## Choosing a test angle for planar and pyramidal radicals

A radical XH$_3$ can be tested for planarity from the slope of its energy $V$ along the umbrella angle $\theta$, the angle between each X–H bond and the plane normal to the threefold axis. The flat geometry gives no information, because mirror symmetry makes the slope zero there for either shape. A bent test geometry is needed, and its angle matters when the slopes carry statistical noise, as in quantum Monte Carlo. The example seeks one common angle for methyl and silyl, assuming the same slope error for both radicals at every angle. The curves come from second-order perturbation theory (UMP2/cc-pVDZ), with the bond length relaxed at each angle.

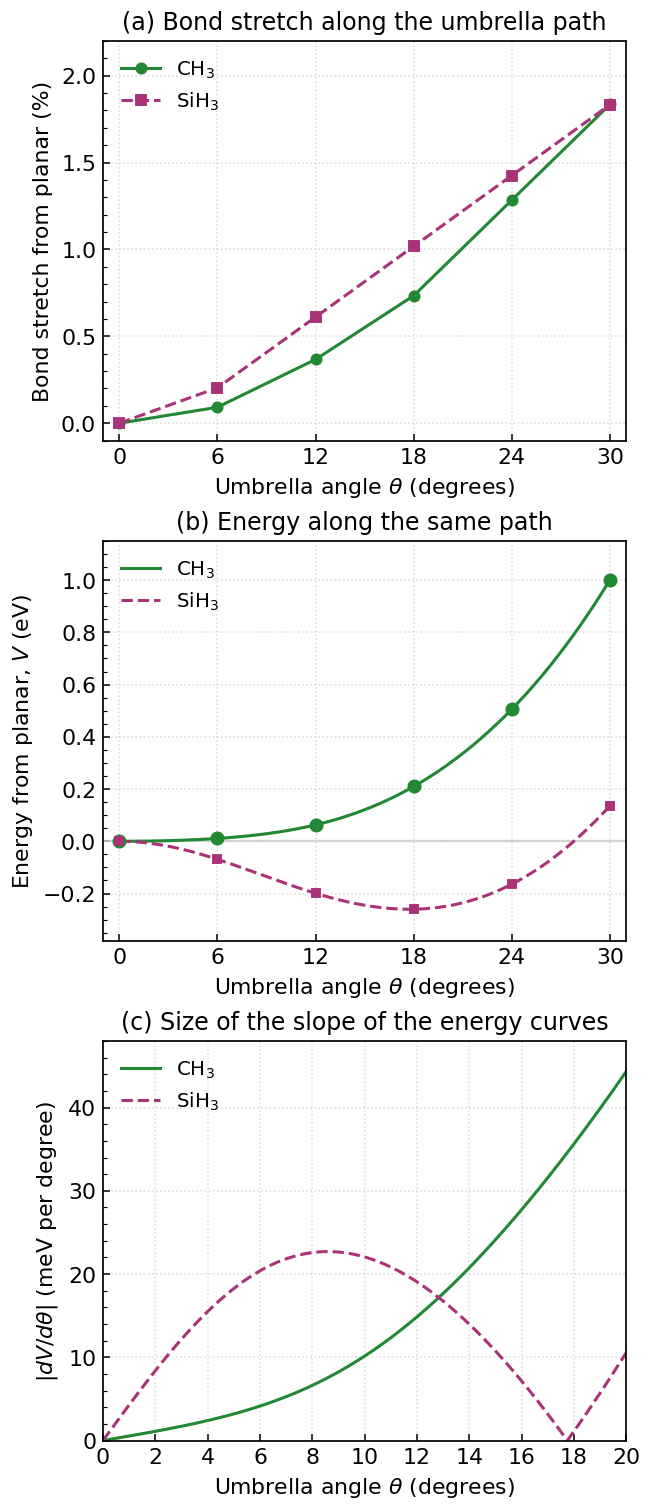

**Usable range.** Panel (b) supplies the signs that panel (c) omits. Between the flat form and the silyl minimum, the green curve rises while the dashed magenta curve falls, so the sign of the slope separates the two shapes. Beyond that minimum both curves rise, and a large slope no longer distinguishes them.

**Best common setting.** Within the usable range, the weaker of the two slopes limits the test. In panel (c) this is the green curve at small angles and the magenta curve further out. The weaker slope is therefore greatest where the curves cross, and the angle below that crossing is the setting to choose. The top of the magenta hump would suit silyl alone, but it leaves methyl with a much weaker signal.

**Cost of a poor choice.** At the crossing, both slopes are about 17 meV per degree. Requiring the slope to exceed three standard errors allows an error of $17/3\approx5.7$ meV per degree. At $6^\circ$ the methyl slope is only about 4 meV per degree. Since statistical error falls as the inverse square root of the number of samples, the same confidence there requires

$$\left(\frac{17}{4}\right)^2\approx18$$

times as many samples for methyl.

**Bond lengths.** At the chosen angle, panel (a) gives a separate stretch for each radical, to be applied to its own planar bond length. At a relaxed bond length, the energy is stationary with respect to stretching, so the slope at fixed length equals the slope along the drawn path.

**Transfer.** The methyl curve is sensitive to the basis set. A steeper methyl curve, with silyl unchanged, would move the crossing to a smaller angle. For another radical, the test angle must also lie inside any pyramidal minimum: a shallow pyramid tested beyond its minimum gives the same sign of slope as a planar radical.